\section*{Phosphorus content of electroless Ni--P against pH at the mixed potential}

I derive how the atomic ratio $r=\mathrm{P}/\mathrm{Ni}$ of an electroless deposit responds to the pH of the bath when the potential of the surface is set by the balance of its own partial currents. I first obtain $r$ as a function of pH and potential, then the potential as a function of pH, and then combine the two.

\subsection*{1. Premises and conventions}

I write $p=\mathrm{pH}=-\log_{10}a_{\mathrm H}$, where $a_{\mathrm H}$ is the activity of the hydrogen ion, and $\lambda=\ln 10=2.303$. A factor $a_{\mathrm H}^{m}$ in a rate law is then $\exp(-\lambda m p)$. The potential $E$ is measured against a reference that does not move with pH, and it increases in the anodic direction. Every partial current density $j$ is a positive magnitude.

\textbf{Premise 1: reactions.} My model surface carries one anodic reaction, labelled a, and three cathodic reactions, labelled Ni, P and H:
\begin{equation}
\begin{aligned}
\text{a:}\quad & \mathrm{H_2PO_2^-}+3\,\mathrm{OH^-}\to \mathrm{HPO_3^{2-}}+2\,\mathrm{H_2O}+2e^-,\\
\text{Ni:}\quad & \mathrm{Ni(NH_3)}_k^{2+}+2e^-\to \mathrm{Ni}+k\,\mathrm{NH_3},\\
\text{P:}\quad & \mathrm{H_2PO_2^-}+e^-\to \mathrm{P}+2\,\mathrm{OH^-},\\
\text{H:}\quad & 2\,\mathrm{H_2O}+2e^-\to \mathrm{H_2}+2\,\mathrm{OH^-}.
\end{aligned}
\label{eq:reactions}
\end{equation}
These equations fix the electron counts. The reaction orders are separate kinetic parameters, which I introduce in Premise 3.

\textbf{Premise 2: surface and bath.} The surface is uniform, in a steady state, and at a single potential. The concentrations and the pH at the surface equal those of the bulk bath. When I vary the pH, I hold fixed the temperature, the activity coefficients, and the concentrations of hypophosphite, total nickel and free ammonia.

\textbf{Premise 3: rate laws.} Each reaction runs in the direction written, with no back reaction, and obeys a Tafel law. Relative to a reference point $(p_0,E_0)$,
\begin{equation}
\begin{aligned}
j_{\mathrm a}&=j_{\mathrm a}^{0}\exp\!\left[\lambda q\,(p-p_0)+\frac{E-E_0}{b_{\mathrm a}}\right],\\
j_i&=j_i^{0}\exp\!\left[-\lambda m_i\,(p-p_0)-\frac{E-E_0}{b_i}\right],
\qquad i=\mathrm{Ni},\mathrm{P},\mathrm{H}.
\end{aligned}
\label{eq:tafel}
\end{equation}
Here $m_i$ is the order of cathodic reaction $i$ in $\mathrm{H^+}$ at fixed $E$, and the anodic reaction has order $-q$. I take
\begin{equation}
m_{\mathrm{Ni}}=0,\qquad m_{\mathrm P}=m\ge 0,\qquad m_{\mathrm H}\ge 0,\qquad q>0 .
\label{eq:orders}
\end{equation}
The slopes $b$ are positive, and each is the change of potential that changes its current by a factor $e$. The slope per decade of current is $B=\lambda b$. Prefactors, orders and slopes are constants, independent of pH, of potential and of the composition of the deposit.

\textbf{Premise 4: open circuit.} No external current flows, so the anodic current equals the sum of the cathodic currents.

\textbf{Premise 5: deposit.} All the nickel and phosphorus formed by the reactions \eqref{eq:reactions} stay in the film, and no other route brings either element into it.

\subsection*{2. Composition at a given pH and potential}

By Faraday's law, a reaction that consumes $n$ electrons per atom deposits $j/(nF)$ moles per unit area and time, where $F$ is the Faraday constant. Premise 1 gives $n=2$ for nickel and $n=1$ for phosphorus. By Premise 5, the atomic ratio in the layer being laid down is the ratio of these two fluxes:
\begin{equation}
r=\frac{j_{\mathrm P}/F}{j_{\mathrm{Ni}}/(2F)}=\frac{2j_{\mathrm P}}{j_{\mathrm{Ni}}}.
\label{eq:r}
\end{equation}
I insert the rate laws \eqref{eq:tafel} with the orders \eqref{eq:orders} and take the logarithm:
\begin{equation}
\ln r=\ln r_0-\lambda m\,(p-p_0)-D\,(E-E_0),
\qquad
D\equiv\frac{1}{b_{\mathrm P}}-\frac{1}{b_{\mathrm{Ni}}},
\label{eq:lnr}
\end{equation}
with $r_0=2j_{\mathrm P}^{0}/j_{\mathrm{Ni}}^{0}$. The electron counts sit in the constant $r_0$, so they drop out of every derivative of $\ln r$. The two partial derivatives are
\begin{equation}
\left(\frac{\partial\ln r}{\partial p}\right)_{E}=-\lambda m,
\qquad
\left(\frac{\partial\ln r}{\partial E}\right)_{p}=-D .
\label{eq:partials}
\end{equation}
If $b_{\mathrm P}<b_{\mathrm{Ni}}$, then $D>0$: the phosphorus current is the more sensitive to potential, and a more negative potential enriches the deposit in phosphorus.

The atomic fraction $x$ and the mass fraction $W$ of phosphorus follow from $r$ and the atomic masses $M_{\mathrm P}$ and $M_{\mathrm{Ni}}$:
\begin{equation}
x=\frac{r}{1+r},\qquad W=\frac{rM_{\mathrm P}}{M_{\mathrm{Ni}}+rM_{\mathrm P}} .
\label{eq:fractions}
\end{equation}
Since $\ln r=\ln x-\ln(1-x)$, differentiation gives $d\ln r=dx/[x(1-x)]$. The ratio $W/(1-W)$ is a constant multiple of $r$, so the same step applies to $W$:
\begin{equation}
\frac{dx}{dp}=x(1-x)\frac{d\ln r}{dp},\qquad
\frac{dW}{dp}=W(1-W)\frac{d\ln r}{dp}.
\label{eq:dx}
\end{equation}
All three measures of phosphorus content therefore rise or fall together.

\subsection*{3. The mixed potential and its shift with pH}

I define the net anodic current density
\begin{equation}
J(E,p)=j_{\mathrm a}-\sum_i j_i ,
\label{eq:J}
\end{equation}
where sums over $i$ run over the three cathodic reactions. Premise 4 requires $J=0$, and the mixed potential $E_{\mathrm{mp}}$ is the solution of this equation. From \eqref{eq:tafel},
\begin{equation}
\frac{\partial J}{\partial E}=\frac{j_{\mathrm a}}{b_{\mathrm a}}+\sum_i\frac{j_i}{b_i}>0 .
\label{eq:monotone}
\end{equation}
As $E\to-\infty$ the anodic term vanishes and the cathodic terms diverge, so $J\to-\infty$. As $E\to+\infty$ the roles are exchanged and $J\to+\infty$. A continuous, strictly increasing function with these limits has one zero, so $E_{\mathrm{mp}}$ exists and is unique at each pH. Because $J$ is smooth and $\partial J/\partial E$ does not vanish, the implicit function theorem makes $E_{\mathrm{mp}}(p)$ a smooth function. From here on I choose $E_0=E_{\mathrm{mp}}(p_0)$, so that $j_{\mathrm a}^{0}=\sum_i j_i^{0}$, and I denote a total derivative with respect to $p$ by a prime.

Along the curve $E=E_{\mathrm{mp}}(p)$, the logarithmic rates of change of the partial currents are
\begin{equation}
g_{\mathrm a}\equiv(\ln j_{\mathrm a})'=\lambda q+\frac{E_{\mathrm{mp}}'}{b_{\mathrm a}},
\qquad
g_i\equiv(\ln j_i)'=-\lambda m_i-\frac{E_{\mathrm{mp}}'}{b_i}.
\label{eq:g}
\end{equation}
The balance $j_{\mathrm a}=\sum_i j_i$ holds at every pH, so I may differentiate it, which gives $j_{\mathrm a}g_{\mathrm a}=\sum_i j_i g_i$. Dividing by $j_{\mathrm a}$, I obtain
\begin{equation}
g_{\mathrm a}=\sum_i w_i g_i,\qquad w_i\equiv\frac{j_i}{j_{\mathrm a}},\qquad \sum_i w_i=1 .
\label{eq:balance}
\end{equation}
The weight $w_i$ is the share of the electrons that goes to reaction $i$ at the pH considered. Substitution of \eqref{eq:g} into \eqref{eq:balance} yields
\begin{equation}
\lambda q+\frac{E_{\mathrm{mp}}'}{b_{\mathrm a}}
=-\lambda\sum_i w_i m_i-E_{\mathrm{mp}}'\sum_i\frac{w_i}{b_i}.
\end{equation}
I collect the terms in $E_{\mathrm{mp}}'$ and use $m_{\mathrm{Ni}}=0$:
\begin{equation}
E_{\mathrm{mp}}'=-\lambda\,\frac{q+w_{\mathrm P}m+w_{\mathrm H}m_{\mathrm H}}{S},
\qquad
S\equiv\frac{1}{b_{\mathrm a}}+\sum_i\frac{w_i}{b_i}.
\label{eq:Eprime}
\end{equation}
The sum $S$ is positive, and so is the numerator under the conditions \eqref{eq:orders}. The mixed potential therefore moves in the negative direction as the pH rises. In terms of the currents, a rise of pH at fixed potential speeds the oxidation without speeding any reduction, and by \eqref{eq:monotone} the potential must fall to restore the balance.

\subsection*{4. The response of the composition}

At open circuit the ratio is $r(p,E_{\mathrm{mp}}(p))$. The chain rule gives
\begin{equation}
\frac{d\ln r}{dp}=\left(\frac{\partial\ln r}{\partial p}\right)_{E}
+\left(\frac{\partial\ln r}{\partial E}\right)_{p}E_{\mathrm{mp}}' ,
\end{equation}
and with the partial derivatives \eqref{eq:partials} I reach the result:
\begin{equation}
\boxed{\;\frac{d\ln r}{d\,\mathrm{pH}}
=-(\ln 10)\,m-\left(\frac{1}{b_{\mathrm P}}-\frac{1}{b_{\mathrm{Ni}}}\right)
\frac{dE_{\mathrm{mp}}}{d\,\mathrm{pH}}\;}
\label{eq:main}
\end{equation}
It holds under Premises 1 to 5, with slopes defined per factor $e$. I call the first term the direct term, because it is the response at fixed potential. I call the second the potential term, because it arises from the shift of $E_{\mathrm{mp}}$ acting on two reactions with different slopes. The oxidation of hypophosphite and the evolution of hydrogen enter through $E_{\mathrm{mp}}$, as given by \eqref{eq:Eprime}. If $b_{\mathrm P}=b_{\mathrm{Ni}}$, the potential term vanishes and $r\propto a_{\mathrm H}^{m}$, whatever the parameters of those two reactions.

To express the result in slopes per decade, I put $1/b=\lambda/B$ and divide \eqref{eq:main} by $\lambda$:
\begin{equation}
\frac{d\log_{10}r}{d\,\mathrm{pH}}
=-m-\left(\frac{1}{B_{\mathrm P}}-\frac{1}{B_{\mathrm{Ni}}}\right)
\frac{dE_{\mathrm{mp}}}{d\,\mathrm{pH}} .
\label{eq:decade}
\end{equation}
The slope of $\log_{10}r$ against pH thus differs from $-m$ whenever the two Tafel slopes differ.

\subsection*{5. The sign of the response}

I substitute \eqref{eq:Eprime} into \eqref{eq:main} and put both terms over the denominator $S$:
\begin{equation}
\frac{d\ln r}{dp}
=-\frac{\lambda}{S}\Big[m\,(S-Dw_{\mathrm P})-D\,(q+w_{\mathrm H}m_{\mathrm H})\Big].
\label{eq:combined}
\end{equation}
In the coefficient of $m$, the subtraction of $Dw_{\mathrm P}$ replaces $w_{\mathrm P}/b_{\mathrm P}$ by $w_{\mathrm P}/b_{\mathrm{Ni}}$, so that
\begin{equation}
S_{\mathrm{Ni}}\equiv S-Dw_{\mathrm P}
=\frac{1}{b_{\mathrm a}}+\frac{w_{\mathrm{Ni}}+w_{\mathrm P}}{b_{\mathrm{Ni}}}+\frac{w_{\mathrm H}}{b_{\mathrm H}}>0 .
\label{eq:SNi}
\end{equation}
Factoring out this positive quantity gives
\begin{equation}
\frac{d\ln r}{dp}=-\lambda\,\frac{S_{\mathrm{Ni}}}{S}\,(m-m_{\mathrm c}),
\qquad
m_{\mathrm c}\equiv\frac{D\,(q+w_{\mathrm H}m_{\mathrm H})}{S_{\mathrm{Ni}}}.
\label{eq:mc}
\end{equation}
The phosphorus content falls with rising pH when $m>m_{\mathrm c}$ and rises when $m<m_{\mathrm c}$. The threshold $m_{\mathrm c}$ is evaluated with the weights at the pH considered, and it has the sign of $D$.

For $b_{\mathrm P}>b_{\mathrm{Ni}}$ the threshold is negative, so the content falls for every $m\ge0$, including $m=0$. For $b_{\mathrm P}<b_{\mathrm{Ni}}$ the threshold is positive and the potential term opposes the direct term. In that case a positive order in $\mathrm{H^+}$ does not suffice to make the content fall: the order must exceed $m_{\mathrm c}$.

\subsection*{6. A finite change of pH}

Since $m$ and $D$ are constants, \eqref{eq:main} integrates from $p_0$ to any $p$:
\begin{equation}
\ln\frac{r(p)}{r_0}=-\lambda m\,(p-p_0)-D\,\big[E_{\mathrm{mp}}(p)-E_0\big].
\label{eq:finite}
\end{equation}
The nickel rate law gives $E_{\mathrm{mp}}-E_0=-b_{\mathrm{Ni}}\ln(j_{\mathrm{Ni}}/j_{\mathrm{Ni}}^{0})$. Using this to eliminate the potential, and noting that $Db_{\mathrm{Ni}}=b_{\mathrm{Ni}}/b_{\mathrm P}-1$, I find
\begin{equation}
\frac{r}{r_0}=10^{-m(p-p_0)}
\left(\frac{j_{\mathrm{Ni}}}{j_{\mathrm{Ni}}^{0}}\right)^{b_{\mathrm{Ni}}/b_{\mathrm P}-1}.
\label{eq:power}
\end{equation}
This relation ties the composition to the pH and the nickel deposition rate.

To find $E_{\mathrm{mp}}''$, I need the derivatives of the weights. From their definition, $w_i'=w_i(g_i-g_{\mathrm a})$. From \eqref{eq:g}, $g_{\mathrm a}'=E_{\mathrm{mp}}''/b_{\mathrm a}$ and $g_i'=-E_{\mathrm{mp}}''/b_i$. Differentiating \eqref{eq:balance} once more therefore gives
\begin{equation}
\frac{E_{\mathrm{mp}}''}{b_{\mathrm a}}
=\sum_i w_i\,(g_i-g_{\mathrm a})\,g_i-E_{\mathrm{mp}}''\sum_i\frac{w_i}{b_i}.
\end{equation}
By \eqref{eq:balance}, $\sum_i w_i(g_i-g_{\mathrm a})=0$, so I may replace the last factor $g_i$ in the first sum by $g_i-g_{\mathrm a}$. The sum becomes a weighted variance, and
\begin{equation}
E_{\mathrm{mp}}''=\frac{1}{S}\sum_i w_i\,(g_i-g_{\mathrm a})^2\ge0,
\qquad
\frac{d^2\ln r}{dp^2}=-D\,E_{\mathrm{mp}}'' .
\label{eq:curvature}
\end{equation}
The mixed potential is a convex function of pH. For $D>0$ it follows that $\ln r$ is concave, so a content that is falling at one pH keeps falling at every higher pH at which the premises hold.

\subsection*{7. What order zero means in an ammoniacal bath}

I now derive the condition $m_{\mathrm{Ni}}=0$ from a model of the nickel complexes. Let the species $\mathrm{Ni(NH_3)}_k^{2+}$ be in equilibrium with free ammonia of concentration $c$, with cumulative formation constants $\beta_k$ and $\beta_0=1$. By the law of mass action, species $k$ holds the fraction $\beta_kc^k/\sum_l\beta_lc^l$ of the nickel. Let each species discharge in first order, with a pH-independent rate constant $\kappa_k$ and the common slope $b_{\mathrm{Ni}}$. At fixed total nickel,
\begin{equation}
j_{\mathrm{Ni}}\propto\frac{\sum_k\kappa_k\beta_kc^k}{\sum_k\beta_kc^k}\,
\exp\!\left(-\frac{E}{b_{\mathrm{Ni}}}\right).
\label{eq:species}
\end{equation}
At fixed $E$, the pH enters this expression through $c$ and nowhere else. With $c$ held fixed, as in Premise 2, the order in $\mathrm{H^+}$ is zero.

To treat a changing $c$, I differentiate the logarithms of the numerator and the denominator:
\begin{equation}
\left(\frac{\partial\ln j_{\mathrm{Ni}}}{\partial\ln c}\right)_{E}=\bar k-\bar n,
\qquad
\bar k=\frac{\sum_k k\,\kappa_k\beta_kc^k}{\sum_k\kappa_k\beta_kc^k},
\qquad
\bar n=\frac{\sum_k k\,\beta_kc^k}{\sum_k\beta_kc^k}.
\end{equation}
Here $\bar n$ is the mean number of ligands per nickel ion in solution, and $\bar k$ is the mean number on the ions that discharge. Suppose that I fix the sum $C$ of the free ammonia and ammonium concentrations in place of $c$, and that the other three rate laws do not depend on either concentration. With $K$ the conditional acid constant of ammonium,
\begin{equation}
c=fC,\qquad f=\frac{1}{1+10^{\,\mathrm{p}K-p}},\qquad
\frac{d\ln c}{dp}=\lambda\,(1-f).
\end{equation}
Nickel deposition then acquires the local order
\begin{equation}
m_{\mathrm{Ni}}=-\frac{1}{\lambda}\left(\frac{\partial\ln j_{\mathrm{Ni}}}{\partial p}\right)_{E}
=(\bar n-\bar k)(1-f),
\label{eq:mNi}
\end{equation}
which vanishes when $\bar k=\bar n$.

The first derivatives in Sections 3 and 4 require no more than the local orders at the pH considered. Keeping $m_{\mathrm{Ni}}$ adds $w_{\mathrm{Ni}}m_{\mathrm{Ni}}$ to the numerator in \eqref{eq:Eprime} and replaces $m$ by $m-m_{\mathrm{Ni}}$ in the direct term. Hence
\begin{equation}
\frac{d\ln r}{dp}=-\lambda\,(m-m_{\mathrm{Ni}})-D\,E_{\mathrm{mp}}'
=-\frac{\lambda}{S}\Big[S_{\mathrm{Ni}}\,(m-m_{\mathrm c})-S_{\mathrm P}\,m_{\mathrm{Ni}}\Big],
\label{eq:general}
\end{equation}
where
\begin{equation}
S_{\mathrm P}\equiv S+Dw_{\mathrm{Ni}}
=\frac{1}{b_{\mathrm a}}+\frac{w_{\mathrm{Ni}}+w_{\mathrm P}}{b_{\mathrm P}}+\frac{w_{\mathrm H}}{b_{\mathrm H}}>0 .
\end{equation}
At given weights a positive $m_{\mathrm{Ni}}$ therefore raises the slope, which passes through zero at
\begin{equation}
m_{\mathrm{Ni}}^{*}=\frac{S_{\mathrm{Ni}}}{S_{\mathrm P}}\,(m-m_{\mathrm c}).
\label{eq:mstar}
\end{equation}

\subsection*{8. Numerical illustration}

I take a model ammoniacal nickel--phosphorus bath from pH 8 to pH 9 at fixed free ammonia. All its kinetic parameters are assumed, so the results belong to the model. The assumed slopes are $b_{\mathrm a}=60$~mV, $b_{\mathrm{Ni}}=80$~mV, $b_{\mathrm P}=50$~mV and $b_{\mathrm H}=70$~mV. The assumed orders are $q=1$, $m=0.5$ and $m_{\mathrm H}=0$. At $p_0=8$ the assumed current densities are $j_{\mathrm{Ni}}^{0}=5$, $j_{\mathrm P}^{0}=0.4$ and $j_{\mathrm H}^{0}=4.6$~mA/cm$^2$. The atomic masses are given as $M_{\mathrm{Ni}}=58.69$~amu and $M_{\mathrm P}=30.97$~amu.

At pH 8 the weights are $w_{\mathrm{Ni}}=0.50$, $w_{\mathrm P}=0.04$ and $w_{\mathrm H}=0.46$. They give $S=30.3$~V$^{-1}$, and the slopes give $D=7.50$~V$^{-1}$. By \eqref{eq:Eprime}, the mixed potential shifts by $-77.5$~mV per pH unit. The two terms of \eqref{eq:main} are then
\begin{equation}
\frac{d\ln r}{d\,\mathrm{pH}}=-1.151+0.582=-0.570.
\end{equation}
The potential term cancels about half of the direct term. The threshold order is $m_{\mathrm c}=0.250$, which lies below $m$, so the content falls. By \eqref{eq:dx}, the atomic fraction changes at the rate of $-6.77$ percentage points per pH unit. Equation \eqref{eq:g} gives $g_{\mathrm P}=0.400$ and $g_{\mathrm{Ni}}=0.969$. Both are positive: phosphorus deposits faster as the pH rises, and its share falls because the nickel rate grows by a larger factor.

For the higher pH values I solve $J=0$ numerically and evaluate \eqref{eq:tafel}, \eqref{eq:r}, \eqref{eq:fractions}, \eqref{eq:Eprime} and \eqref{eq:main} at the root.

\begin{center}
\begin{tabular}{lccc}
\hline
pH & 8 & 8.5 & 9 \\
\hline
$E_{\mathrm{mp}}-E_0$ (mV) & $0$ & $-38.7$ & $-77.3$ \\
$j_{\mathrm{Ni}}$ (mA/cm$^2$) & 5 & 8.11 & 13.1 \\
$j_{\mathrm P}$ (mA/cm$^2$) & 0.4 & 0.488 & 0.593 \\
$j_{\mathrm H}$ (mA/cm$^2$) & 4.6 & 8.00 & 13.9 \\
$r$ & 0.160 & 0.120 & 0.0903 \\
$x$ (\%) & 13.8 & 10.7 & 8.28 \\
$W$ (\%) & 7.79 & 5.97 & 4.55 \\
$dE_{\mathrm{mp}}/d\,\mathrm{pH}$ (mV) & $-77.5$ & $-77.2$ & $-77.0$ \\
$d\ln r/d\,\mathrm{pH}$ & $-0.570$ & $-0.572$ & $-0.574$ \\
\hline
\end{tabular}
\end{center}

The slope of the potential becomes less negative and that of $\ln r$ more negative, as \eqref{eq:curvature} requires for $D>0$.

For the assumed currents at pH 8, equation \eqref{eq:mstar} gives $m_{\mathrm{Ni}}^{*}=0.220$. With $C$ fixed in place of $c$ and an assumed $\mathrm{p}K=9$, equation \eqref{eq:mNi} reaches this value at $\bar n-\bar k=0.242$, and a larger difference makes the content rise with pH at that point.

At fixed free ammonia, \eqref{eq:finite} gives $r/r_0=0.564$ over the whole interval, against $0.316$ for a surface held at the potential $E_0$. The phosphorus content of the model deposit thus falls from 13.8 to 8.28 atomic per cent between pH 8 and pH 9.

How far does the shift of the mixed potential offset the direct effect of pH on the composition? I plot $r/r_0$ on a logarithmic axis against pH for three orders $m$, at fixed free ammonia and with the other parameters as assumed above. For $m=0.5$ the ratio falls about half as steeply at the mixed potential as on a surface held at $E_0$; for $m=0.25$, close to the threshold $m_{\mathrm c}$, the direct and potential terms almost cancel; and for $m=0$ the potential term acts alone and the ratio rises.

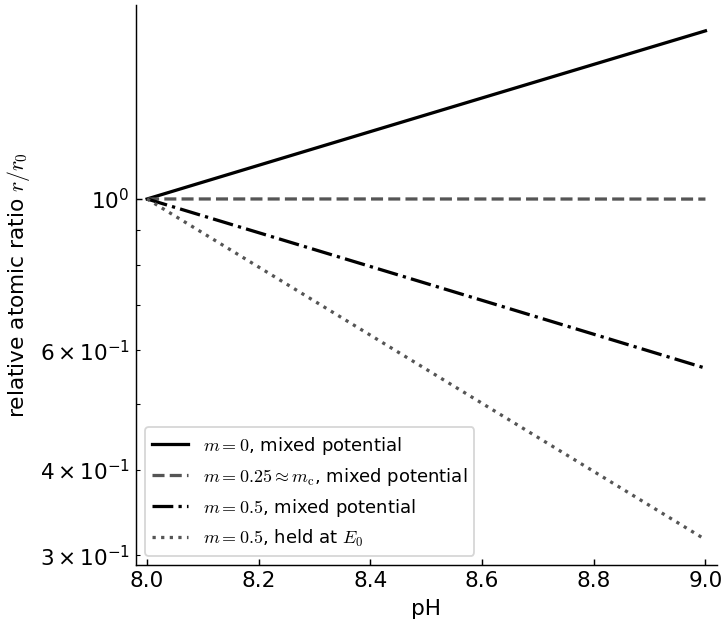

